# Largest exponent behind the black curve

Hi Nilufar,

You asked which tight-function cutoff belongs to the unlabelled basis. It can be read from where the black curve fails. The model is one nonrelativistic electron on a point nucleus with $Z=1$, in $s$ Gaussians whose exponents $\alpha$ rise by a factor of $10^{1/3}$ each. A contact term $\lambda\,\delta(\mathbf r)S_z$ is switched on with both signs, and the energy difference gives the apparent density at the nucleus. Follow the black curve to where it leaves through the top of the frame.

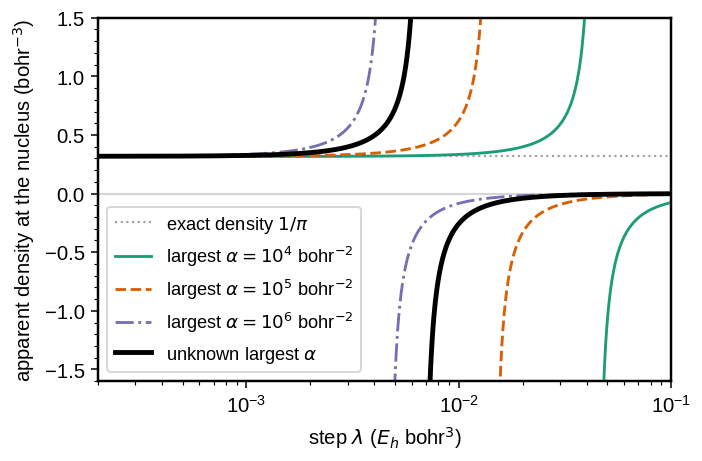

The flat part on the left won't help you: there all four curves agree with $1/\pi$ to about the width of a line. The rise is what tells the bases apart. To a very good approximation each curve is

$$\rho_{\text{app}}=\frac{\rho}{1-(\lambda G/2)^2},$$

where $\rho$ is the density in that basis and $G$ measures how readily the wavefunction at the nucleus responds to the contact term. Since $\rho$ hardly varies, changing $G$ just slides the same shape along the logarithmic axis.

The response wants to grow as $1/r$ towards the nucleus, and Gaussians can follow it only down to $r\sim\alpha^{-1/2}$. So $G$ grows nearly as $\sqrt{\alpha}$, and ten times the largest exponent moves the curve left by about $\sqrt{10}$. The three labelled curves confirm this with their nearly equal spacing.

Now use the top edge as a ruler. The violet curve ($10^6$) exits near $\lambda=0.0041$ and the orange one ($10^5$) near $0.013$. By distance on the page, the black exit lies one third of the way from violet to orange. That is a third of a decade in $\alpha$:

$$\alpha_{\max}\approx10^{6-1/3}\approx4.6\times10^5\ \text{bohr}^{-2}.$$

The reading needn't be fine. The exponents come in steps of a third of a decade, so the only other candidate between the two labelled curves is $2.2\times10^5$, which would exit two thirds of the way across. **Your basis is the violet one without its tightest function.**

This relies on the black basis having the same exponent ratio as the others. With a different ratio, the curve would still give you $G$, but not $\alpha_{\max}$ by this ruler.

The same feature sets your step. The formula diverges at $\lambda=2/G$, in the gap between the two black branches (in the full calculation, an avoided crossing). For a 1% error, take a tenth of the $\lambda$ you read there.

Best,
Tomasz